# How many halogen atoms fit in one plane on silicon?

**Student:** A Si(100) surface atom has two broken bonds. Two bromine atoms per surface atom would saturate them. Why should that layer not exist as a flat sheet?

**Lecturer:** Count the room it needs. I use three premises.

1. Each halogen is a hard sphere of van der Waals diameter $d$. Any two halogen centres are at least $d$ apart, including two halogens bound to the same silicon atom.
2. All halogen centres lie in one plane parallel to the surface. This is what "flat" means here.
3. The layer is periodic, with $N\ge 1$ centres in a repeat cell of area $A$. The cell may be as large as you like.

The claim is

$$\frac{N}{A}\le \rho_{\max}(d)=\frac{2}{\sqrt3\,d^2}.$$

**Student:** That is the density of a triangular lattice with spacing $d$. You have named one good arrangement. Why can't a cleverer, irregular one beat it?

**Lecturer:** We have to prove that it can't. The plan is to cut the plane into triangles with halogen centres at the corners, show that no triangle is smaller than the equilateral one of side $d$, and count triangles per centre.

## Step 1: fill the holes

**Lecturer:** If the layer has a hole where another centre fits at distance at least $d$ from all present ones, put a centre there, and put its periodic images in the corresponding holes. Repeat until no hole is left.

**Student:** The new centre might be too close to its own images.

**Lecturer:** Its images are displaced by the repeat vectors of the cell. The original centres have images displaced by the same vectors, and those obey premise 1. Every nonzero repeat vector is therefore at least $d$ long, and the new images are far enough apart.

**Student:** And why does the filling stop?

**Lecturer:** Discs of diameter $d$ around the centres do not overlap, so the number $N'$ of centres per cell obeys $N'\pi d^2/4\le A$. It cannot grow without limit. At the end $N'\ge N$, so a ceiling on $N'/A$ is also a ceiling on $N/A$.

## Step 2: cut the plane into triangles

**Lecturer:** Take the Delaunay triangulation of the filled set. Its triangles have their corners at the centres, meet edge to edge, cover the plane once, and have no centre strictly inside any circumscribed circle. Such a triangulation exists for every point set that repeats in two independent directions and has finitely many points per cell. Where more than three centres lie on one empty circle, the resulting polygon is cut into triangles in the same way in every repeat cell, so the triangulation is periodic too.

Let $R$ be the circumradius of one triangle. No centre is closer than $R$ to the middle of its circle. If $R\ge d$, that middle point would be a hole for another centre. Step 1 left no holes, hence

$$R<d.$$

**Student:** So a triangle can't be too large. I thought we wanted to show that it can't be too small.

**Lecturer:** The bound on $R$ excludes thin slivers. Three centres nearly on a line can have all distances at least $d$ and still span almost no area, but their circumscribed circle is then huge.

## Step 3: bound the area of each triangle

**Lecturer:** Order the angles as $\alpha\le\beta\le\gamma$. The shortest side $\ell$ lies opposite $\alpha$, and the law of sines gives $\ell=2R\sin\alpha$. Since $\ell\ge d>R$,

$$\sin\alpha=\frac{\ell}{2R}>\frac12 .$$

The smallest angle of a triangle is at most 60°, so this means $\alpha>30^\circ$. Then $\beta\ge\alpha>30^\circ$ as well, and

$$\gamma=180^\circ-\alpha-\beta<120^\circ .$$

The largest angle is also at least 60°. Thus $60^\circ\le\gamma<120^\circ$, and on this interval $\sin\gamma\ge\sqrt3/2$.

Let $p$ and $q$ be the two sides that meet at $\gamma$. Both are at least $d$, so the area $S$ of the triangle obeys

$$S=\tfrac12\,p\,q\sin\gamma\;\ge\;\tfrac12\,d^2\,\frac{\sqrt3}{2}=\frac{\sqrt3}{4}\,d^2 .$$

**Student:** Fine, that is the equilateral triangle of side $d$. But a centre belongs to several triangles. An irregular layer could have fewer triangles per centre, and so less area per centre.

## Step 4: count the triangles

**Lecturer:** Count angles instead. Let there be $T$ triangles per repeat cell. Their angles add up to $T\pi$. The same angles, collected around the centres, fill a full turn at each centre, because the triangles meet edge to edge and cover the plane once. Their sum is therefore $2\pi N'$. Equating the two,

$$T\pi=2\pi N'\quad\Rightarrow\quad T=2N'.$$

There are two triangles per centre, however irregular the layer is. The cell area is the sum of the triangle areas:

$$A\ge 2N'\,\frac{\sqrt3}{4}\,d^2=\frac{\sqrt3}{2}\,N'd^2 .$$

With $N\le N'$ this gives

$$\frac{N}{A}\le\frac{N'}{A}\le\frac{2}{\sqrt3\,d^2}.$$

The triangular lattice of spacing $d$ has one centre per cell of area $\sqrt3\,d^2/2$. It reaches the bound, so the bound cannot be lowered without a further premise.

**Student:** I accept the ceiling. It knows nothing about silicon, though.

## Step 5: count the silicon sites

**Lecturer:** Silicon enters through the number of surface atoms. Let $a$ be the edge of the cubic cell of the diamond lattice, and define

$$b=\frac{a}{\sqrt2}.$$

On Si(100) the outermost atoms of the bulk-terminated crystal form a square lattice of spacing $b$. Their density is

$$n_{100}=\frac1{b^2}=\frac{2}{a^2}.$$

Of the four tetrahedral bonds of each atom, two point up and two point down. The cut breaks the two upper ones. One halogen per surface atom needs the density $2/a^2$, and two per surface atom need

$$n_{\mathrm{di}}=2n_{100}=\frac{4}{a^2}.$$

On Si(111) I take the cut that breaks one bond per outermost atom. These atoms form a triangular lattice of spacing $b$, so a monohalide layer needs

$$n_{111}=\frac{2}{\sqrt3\,b^2}=\frac{4}{\sqrt3\,a^2}.$$

**Student:** If neighbouring atoms on Si(100) pair up into dimers, doesn't the count change?

**Lecturer:** Pairing moves the atoms sideways and adds or removes none, so $n_{100}$ stays. The new bond uses one broken bond of each partner and leaves one for a halogen. That is the monohalide case. The dihalide case needs both broken bonds, hence no dimer bond.

## Step 6: does the monohalide layer fit?

**Student:** Then we compare densities. If the required density is below $\rho_{\max}$, the layer fits.

**Lecturer:** That conclusion does not follow. A density above the ceiling excludes the layer. A density below it leaves open whether the halogens can sit at the positions the silicon offers. To prove a fit, we must exhibit positions.

On Si(111), put each halogen straight above its silicon atom. The smallest distance is $b$, so the layer fits if $d\le b$. If $d>b$, the required density $2/(\sqrt3 b^2)$ exceeds $2/(\sqrt3 d^2)$. On this face the condition $d\le b$ is both sufficient and necessary.

On Si(100) without dimers, the same placement gives a square lattice of spacing $b$, and again $d\le b$ suffices.

**Student:** And with dimers?

**Lecturer:** Take dimers aligned side by side, in a rectangular cell of sides $2b$ along the dimer bond and $b$ across it. Let the two halogens of one dimer be a distance $s$ apart along the bond direction. The distances to check are $s$ within the dimer, $2b-s$ to the next dimer in line, and $b$ to the dimer alongside. All others are at least as large as one of these. The layer fits when

$$d\le b\qquad\text{and}\qquad d\le s\le 2b-d .$$

The interval for $s$ contains $s=b$ whenever $d\le b$. So there is room for a flat monohalide layer on the dimerised face too, provided that the halogens sit within this window.

## Step 7: does the dihalide layer fit?

**Lecturer:** Now the ceiling does its work. A flat dihalide layer requires

$$\frac{4}{a^2}\le\frac{2}{\sqrt3\,d^2}\quad\Longleftrightarrow\quad d\le d^*=\frac{a}{\sqrt{2\sqrt3}} .$$

For $d>d^*$ every flat, full dihalide layer is excluded, whatever its pattern.

**Student:** And for $d$ just below $d^*$? By your own rule I can't conclude that it fits.

**Lecturer:** Correct, and there is a sharper test if the halogen layer repeats with the square cell of the undimerised surface. Put the first halogen of each cell on the points of a square lattice of spacing $b$. Wherever the second one goes, the nearest lattice point is at most $b/2$ away along each of the two axes. Their distance is therefore at most

$$\sqrt{\left(\frac b2\right)^2+\left(\frac b2\right)^2}=\frac{b}{\sqrt2}=\frac a2 ,$$

with equality at the centre of the square. A flat dihalide layer with this periodicity requires $d\le a/2$, which is stricter than $d\le d^*$.

## Step 8: compare F, Cl and Br

**Student:** Let me see which halogens pass.

**Lecturer:** I take a model silicon crystal with an assumed cubic edge $a=$ 5.43 Å, and hard spheres with assumed diameters of 2.9 Å for F, 3.5 Å for Cl and 3.7 Å for Br. The required densities are

- monohalide on Si(100): 6.78 × 10¹⁴ cm⁻²
- monohalide on Si(111): 7.83 × 10¹⁴ cm⁻²
- dihalide on Si(100): 1.36 × 10¹⁵ cm⁻²

The last three columns of the table give the ceiling divided by the required density. A value below 1 excludes the layer.

| Halogen | $\rho_{\max}$ (cm⁻²) | Mono, (100) | Mono, (111) | Di, (100) |
|---|---|---|---|---|
| F | 1.37 × 10¹⁵ | 2.02 | 1.75 | 1.01 |
| Cl | 9.43 × 10¹⁴ | 1.39 | 1.20 | 0.695 |
| Br | 8.43 × 10¹⁴ | 1.24 | 1.08 | 0.622 |

The spacing $b$ is 3.84 Å, larger than all three diameters. By Step 6, the flat monohalide layer fits for F, Cl and Br on both faces. The dihalide threshold $d^*$ is 2.92 Å. Chlorine and bromine exceed it, so their full flat dihalide layers are excluded.

The halogen diameter $d$ is varied in the plot, which shows the falling ceiling $\rho_{\max}(d)$ and, as horizontal lines, the densities that the three layers require at the fixed cubic edge $a=$ 5.43 Å. A layer is excluded wherever its line lies above the ceiling. The points for chlorine and bromine lie well below the dihalide line and above both monohalide lines, while the point for fluorine lies almost on the dihalide line.

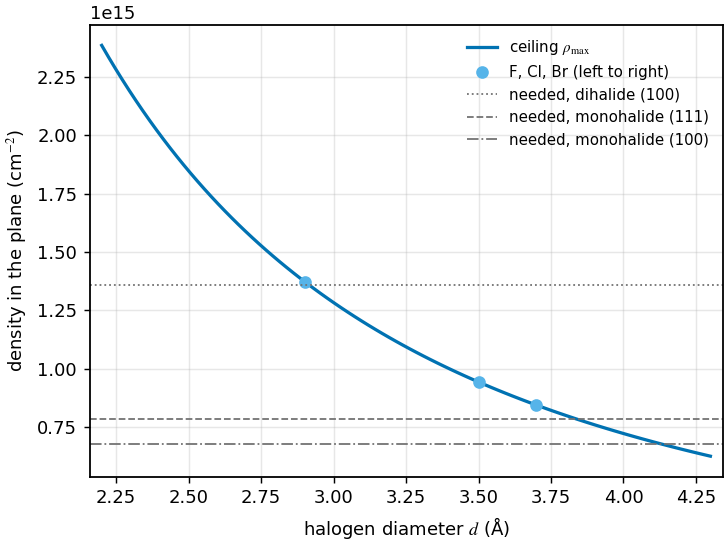

**Student:** Fluorine passes, then.

**Lecturer:** Fluorine is marginal. Its assumed diameter lies below $d^*$, but a diameter one percent larger would lie above it. The ceiling does not exclude the layer, and it does not prove that one exists. If the layer must repeat with the square surface cell, the limit is $a/2=$ 2.71 Å. The assumed fluorine diameter exceeds that, so this particular flat layer is excluded.

## Step 9: what if the layer is not flat?

**Student:** The bromine atoms could escape upwards. Put one of each pair higher than the other.

**Lecturer:** Then premise 2 is gone, and we can calculate how far they must go. Keep the periodicity of the square surface cell, with one halogen per cell at height 0 and the other at height $h$. Within each plane the smallest distance is $b$, which is sufficient for $d\le b$. Between the planes, Step 7 says that some pair has a sideways distance of at most $a/2$. Non-overlap of that pair requires

$$\frac{a^2}{4}+h^2\ge d^2\quad\Rightarrow\quad h\ge h_{\min}=\sqrt{d^2-\frac{a^2}{4}}\qquad\left(\frac a2<d\le b\right).$$

The centred position reaches the largest sideways distance, $a/2$, so $h_{\min}$ is sufficient for the spheres as well as necessary. This condition concerns the room for the spheres. It does not say whether silicon–halogen bonds can reach those positions.

## Numerical illustration: bromine on Si(100), dihalide attempted

**Student:** Back to my two bromine atoms per silicon atom, then. How badly does the flat layer fail?

**Lecturer:** Use the same model values, $a=$ 5.43 Å and $d=$ 3.7 Å. The ceiling per surface silicon atom is

$$\theta_{\max}=\frac{\rho_{\max}}{n_{100}}=\frac{a^2}{\sqrt3\,d^2},$$

which gives 1.24 bromine atoms per silicon atom. The attempted layer asks for 2.

Take a repeat cell with 100 surface silicon atoms. Full dihalide termination asks for 200 bromine atoms. The number in the plane is an integer no larger than $\theta_{\max}$ times 100, so at most 124 can be there. At least 76 of the bromine atoms asked for are missing from the plane.

**Student:** Could some silicon atoms still carry two?

**Lecturer:** The ceiling limits their share. Let every surface silicon atom carry one or two bromine atoms, all in one plane, and let $x$ be the fraction that carries two. The coverage is $1+x$, so

$$x\le\theta_{\max}-1 ,$$

which is 24.3 percent. This is an upper limit, since we have not shown an arrangement on the silicon sites that reaches it.

**Student:** And the way out through height?

**Lecturer:** For full dihalide coverage with the periodicity of the square surface cell, the two bromine planes must be at least $h_{\min}=$ 2.51 Å apart. In this model, two bromine atoms per silicon atom cannot form a flat layer on Si(100), while one per silicon atom can.